\section*{Question}

An atom or ion has the configuration $l^N$ outside closed shells, with $l\ge 1$, $1\le N\le 4l+1$ and $N\neq 2l+1$. Its ground term follows Hund's rules: largest $S$, then largest $L$ for that $S$.

(a) Write the magnetic interaction of the open-shell electrons with the nucleus. (b) Replace the angular part of the spin-dipolar field by orbital angular momenta. (c) Do the same for the whole Hund term. (d) Derive the dipole constant $A_J$ of a level with $J>0$. (e) Check the result for $N=1$. (f) Evaluate it for a model of ${}^{165}\mathrm{Ho}^{3+}$, $4f^{10}\,{}^5I_8$.

\section*{Premises and conventions}

Angular momenta are in units of $\hbar$. The electrons are nonrelativistic with $g_l=1$ and $g_s=2$; the nucleus is a point dipole at rest at the origin with moment $g_I\mu_N\mathbf I$. All open-shell electrons share one radial function, so $r^{-3}$ enters through its mean $\langle r^{-3}\rangle$. The levels are pure $LS$-coupled states $|LSJM_J\rangle$, and the hyperfine interaction is taken to first order within one $J$. The contact interaction is represented within the term by $a_c\,\mathbf I\cdot\mathbf S$, where $a_c$ is an energy. The constant $A_J$, also an energy, is defined by $H_{\rm hf}=A_J\,\mathbf I\cdot\mathbf J$.

\section*{Solution (a): the interaction}

Let an electron be at $\mathbf r=r\mathbf n$ with velocity $\mathbf v$. The vector from the electron to the nucleus is $-\mathbf r$, so the Biot--Savart law for the charge $-e$ gives the orbital field
\begin{equation}
\mathbf B_{\rm orb}=\frac{\mu_0}{4\pi}\frac{(-e)\,\mathbf v\times(-\mathbf r)}{r^3}
=-\frac{\mu_0}{4\pi}\frac{e\,\mathbf r\times\mathbf v}{r^3}
=-\frac{\mu_0}{4\pi}\frac{2\mu_B}{r^3}\,\mathbf l ,
\end{equation}
because $m_e\mathbf r\times\mathbf v=\hbar\mathbf l$ and $\mu_B=e\hbar/2m_e$. The spin moment $-2\mu_B\mathbf s$ produces the dipole field
\begin{equation}
\mathbf B_{\rm sp}=-\frac{\mu_0}{4\pi}\frac{2\mu_B}{r^3}\left[3(\mathbf s\cdot\mathbf n)\mathbf n-\mathbf s\right].
\end{equation}
The energy is $-g_I\mu_N\mathbf I\cdot\mathbf B$. Summing over the open shell and adding the contact term gives
\begin{equation}
H_{\rm hf}=a_l\,\mathbf I\cdot\mathbf N+a_c\,\mathbf I\cdot\mathbf S,\qquad
a_l=\frac{\mu_0}{4\pi}\,2\mu_B g_I\mu_N\langle r^{-3}\rangle,
\label{eq:H}
\end{equation}
\begin{equation}
N_a=L_a+\sum_i\sum_b Q_{ab}(i)\,s_b(i),\qquad Q_{ab}=3n_an_b-\delta_{ab},
\label{eq:N}
\end{equation}
where $a,b$ run over $x,y,z$ and $\sum_i\mathbf l_i=\mathbf L$ has been used.

\section*{Solution (b): one electron}

$Q_{ab}$ is a symmetric traceless tensor, hence of rank 2 under orbital rotations. By the Wigner--Eckart theorem its matrix within a fixed $l$ is proportional to that of the corresponding tensor built from $\mathbf l$:
\begin{equation}
Q_{ab}=c_l\left[\frac32(l_al_b+l_bl_a)-l(l+1)\delta_{ab}\right].
\label{eq:Q}
\end{equation}
The state $m=l$ fixes $c_l$. Its angular density is proportional to $(1-u^2)^l$ with $u=\cos\theta$. Put $K=\int_{-1}^{1}(1-u^2)^l\,du$ and $M=\int_{-1}^{1}u^2(1-u^2)^l\,du$. Integration by parts gives
\begin{equation}
M=\frac{1}{2(l+1)}\int_{-1}^{1}(1-u^2)^{l+1}du=\frac{K-M}{2(l+1)}
\quad\Rightarrow\quad \frac MK=\frac1{2l+3}.
\end{equation}
Therefore $\langle Q_{zz}\rangle=3/(2l+3)-1=-2l/(2l+3)$. The right side of (\ref{eq:Q}) gives $c_l[3l^2-l(l+1)]=c_l\,l(2l-1)$, so
\begin{equation}
c_l=-\frac{2}{(2l-1)(2l+3)},\qquad
\langle m|Q_{zz}|m\rangle=c_l\left[3m^2-l(l+1)\right].
\label{eq:c}
\end{equation}

\section*{Solution (c): the Hund term}

The operators $\sum_iQ_{ab}(i)s_d(i)$ form a tensor of rank 2 under rotations of all orbits and of rank 1 under rotations of all spins. Applying the Wigner--Eckart theorem in both spaces gives, within the term,
\begin{equation}
\sum_iQ_{ab}(i)s_d(i)=\kappa\left[\frac32(L_aL_b+L_bL_a)-L(L+1)\delta_{ab}\right]S_d .
\label{eq:kappa}
\end{equation}
The factor $\kappa$ follows from the component $a=b=d=z$ in the state $M_L=L$, $M_S=S$. This state is a single Slater determinant, since one occupation alone reaches the largest $M_S$ together with the largest $M_L$ allowed for it.

For $p$ electrons of equal spin in the orbitals $m=l,l-1,\dots,l-p+1$, define two sums:
\begin{equation}
\Lambda(p)=\sum m=\frac{p(2l+1-p)}2 ,
\end{equation}
\begin{eqnarray}
\Theta(p)&=&\sum_{k=0}^{p-1}\left[3(l-k)^2-l(l+1)\right]\nonumber\\
&=&p\left[2l^2-l(3p-2)+\frac{(p-1)(2p-1)}2\right]\nonumber\\
&=&\frac{p(2l+1-p)(2l+1-2p)}2 .
\end{eqnarray}

\textit{Less than half full.} Here $p=N=2S$ and all spins are up. Thus $L=\Lambda(p)$ and $\Theta(p)=L(2l+1-4S)$, so
\begin{equation}
\Big\langle\sum_iQ_{zz}(i)s_z(i)\Big\rangle=\frac{c_l}2\,\Theta(p)=\frac{c_l}2\,L(2l+1-4S).
\label{eq:less}
\end{equation}

\textit{More than half full.} Here $2l+1$ spins are up and $p=N-2l-1$ are down. The full set contributes nothing, because $\Lambda(2l+1)=\Theta(2l+1)=0$. Thus $L=\Lambda(p)$. From $2S=2l+1-p$ follows $2l+1-2p=-(2l+1-4S)$, hence $\Theta(p)=-L(2l+1-4S)$. The down spins supply the factor $-\frac12$, and the sum is $-\frac{c_l}2\Theta(p)=\frac{c_l}2L(2l+1-4S)$, as in (\ref{eq:less}).

In both cases $1\le p\le 2l$, which makes $L\ge l\ge1$ and $S\ge\frac12$. The right side of (\ref{eq:kappa}) in the same state is $\kappa[3L^2-L(L+1)]S=\kappa L(2L-1)S$, which is nonzero apart from $\kappa$. Equating the two sides and inserting $c_l$ gives
\begin{equation}
\kappa=\frac{c_l(2l+1-4S)}{2S(2L-1)}=-\xi,\qquad
\xi=\frac{2l+1-4S}{S(2l-1)(2l+3)(2L-1)}.
\label{eq:xi}
\end{equation}
Setting $d=b$ in (\ref{eq:kappa}), summing over $b$, and using the fact that $\mathbf L$ and $\mathbf S$ commute, one obtains
\begin{equation}
\mathbf N=\mathbf L+\xi\left\{L(L+1)\mathbf S-\frac32\left[\mathbf L(\mathbf L\cdot\mathbf S)+(\mathbf L\cdot\mathbf S)\mathbf L\right]\right\}.
\label{eq:Nterm}
\end{equation}

\section*{Solution (d): projection on $\mathbf J$}

Within a level of fixed $J>0$, the projection theorem replaces any vector operator $\mathbf V$ by
\begin{equation}
\mathbf V\rightarrow\frac{\langle\mathbf V\cdot\mathbf J\rangle}{J(J+1)}\,\mathbf J .
\label{eq:proj}
\end{equation}
The scalar $\mathbf L\cdot\mathbf S$ commutes with every component of $\mathbf J$. Hence
\begin{equation}
\sum_aL_a(\mathbf L\cdot\mathbf S)J_a=(\mathbf L\cdot\mathbf J)(\mathbf L\cdot\mathbf S),\qquad
\sum_a(\mathbf L\cdot\mathbf S)L_aJ_a=(\mathbf L\cdot\mathbf S)(\mathbf L\cdot\mathbf J).
\end{equation}
Both scalar products are diagonal in $|LSJM_J\rangle$, so the two expressions have the same expectation value and
\begin{equation}
\langle\mathbf N\cdot\mathbf J\rangle=\langle\mathbf L\cdot\mathbf J\rangle
+\xi\left[L(L+1)\langle\mathbf S\cdot\mathbf J\rangle-3\langle\mathbf L\cdot\mathbf J\rangle\langle\mathbf L\cdot\mathbf S\rangle\right].
\end{equation}
Squaring $\mathbf S=\mathbf J-\mathbf L$, $\mathbf L=\mathbf J-\mathbf S$ and $\mathbf J=\mathbf L+\mathbf S$ gives
\begin{eqnarray}
\langle\mathbf L\cdot\mathbf J\rangle&=&\frac12[J(J+1)+L(L+1)-S(S+1)],\nonumber\\
\langle\mathbf S\cdot\mathbf J\rangle&=&\frac12[J(J+1)-L(L+1)+S(S+1)],\nonumber\\
\langle\mathbf L\cdot\mathbf S\rangle&=&\frac12[J(J+1)-L(L+1)-S(S+1)].
\label{eq:products}
\end{eqnarray}
For the contact term, $\mathbf L+2\mathbf S=\mathbf J+\mathbf S$ projects to $g_J\mathbf J$. Therefore $\langle\mathbf S\cdot\mathbf J\rangle/[J(J+1)]=g_J-1$. Inserting both projections in (\ref{eq:H}) gives the result:
\begin{eqnarray}
A_J&=&a_l\,\frac{\langle\mathbf L\cdot\mathbf J\rangle+\xi\left[L(L+1)\langle\mathbf S\cdot\mathbf J\rangle-3\langle\mathbf L\cdot\mathbf J\rangle\langle\mathbf L\cdot\mathbf S\rangle\right]}{J(J+1)}\nonumber\\
&&{}+a_c(g_J-1).
\label{eq:A}
\end{eqnarray}

\section*{Solution (e): check for one electron}

Write $\lambda=l(l+1)$ and $x=\langle\mathbf l\cdot\mathbf s\rangle$. For $N=1$, (\ref{eq:xi}) gives $\xi=2/[(2l-1)(2l+3)]=2/(4\lambda-3)$. The two values $x=l/2$ and $x=-(l+1)/2$ satisfy $x^2=\lambda/4-x/2$. The numerator of the first term in (\ref{eq:A}) becomes
\begin{equation}
\lambda+x+\xi\left[\lambda\left(x+\frac34\right)-3(\lambda+x)x\right]
=\lambda+x+\xi x\left(\frac32-2\lambda\right)=\lambda .
\end{equation}
Direct evaluation uses $\mathbf n\cdot\mathbf l=0$ and $(\mathbf s\cdot\mathbf n)^2=\frac14$:
\begin{equation}
\langle[\mathbf l-\mathbf s+3(\mathbf s\cdot\mathbf n)\mathbf n]\cdot\mathbf j\rangle
=(\lambda+x)-\left(x+\frac34\right)+\frac34=\lambda ,
\end{equation}
in agreement for both values of $j$.

\section*{Solution (f): numerical illustration}

For $4f^{10}$, $l=3$ and three spins are down, so $S=2$ and $L=3+2+1=6$; the level has $J=8$. Equations (\ref{eq:products}) give
\begin{equation}
\langle\mathbf L\cdot\mathbf J\rangle=54,\qquad
\langle\mathbf S\cdot\mathbf J\rangle=18,\qquad
\langle\mathbf L\cdot\mathbf S\rangle=12.
\end{equation}
With $\xi=-1/990$ and $J(J+1)=72$, the angular factor is
\begin{equation}
\frac{\langle\mathbf N\cdot\mathbf J\rangle}{J(J+1)}
=\frac{54-(756-1944)/990}{72}
=0.7667,
\end{equation}
and $g_J-1=0.25$.

The state $M_J=8$ is the determinant with $M_L=6$, $M_S=2$, which permits a direct check. By (\ref{eq:c}), its three down spins in $m=3,2,1$ give $\langle N_z\rangle=6-\frac12\sum_m\langle m|Q_{zz}|m\rangle=6.1333$, and $\langle N_z\rangle/8=0.7667$.

The angular factor $\langle\mathbf N\cdot\mathbf J\rangle/[J(J+1)]$ is plotted against $N$ for the levels $J=L+S$ of the more than half full $4f$ shell, with and without the spin-dipolar part; only the points at integer $N$ are physical, and the lines continue the formulas between them. The spin-dipolar part raises the factor up to $N=10$ and lowers it from $N=11$ on. Among the points the full factor is therefore largest at $N=11$, whereas the orbital part alone keeps rising.

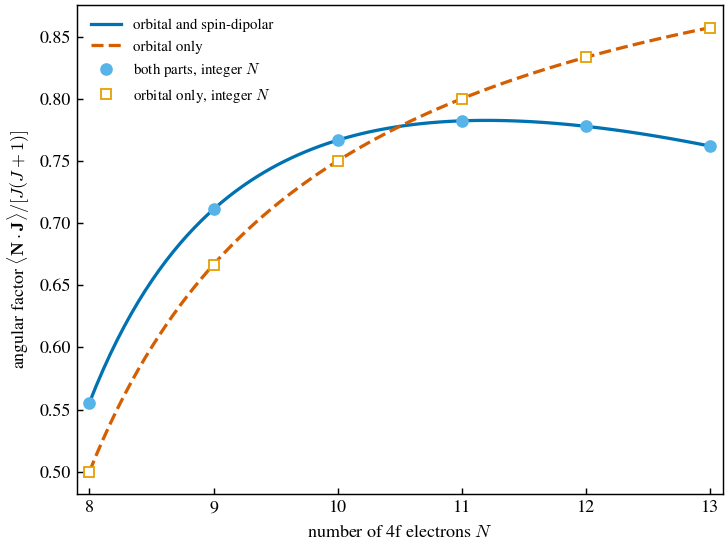

The remaining parameters are assumed: $g_I=1.2$, $\langle r^{-3}\rangle=9\,a_0^{-3}$ and $a_c/h=-40$ MHz. Then $a_l/h=1030.4$ MHz, and (\ref{eq:A}) gives for the model ion
\begin{equation}
\frac{A_J}{h}=\left[790.0+(-10.0)\right]\ {\rm MHz}
=780.0\ {\rm MHz}.
\end{equation}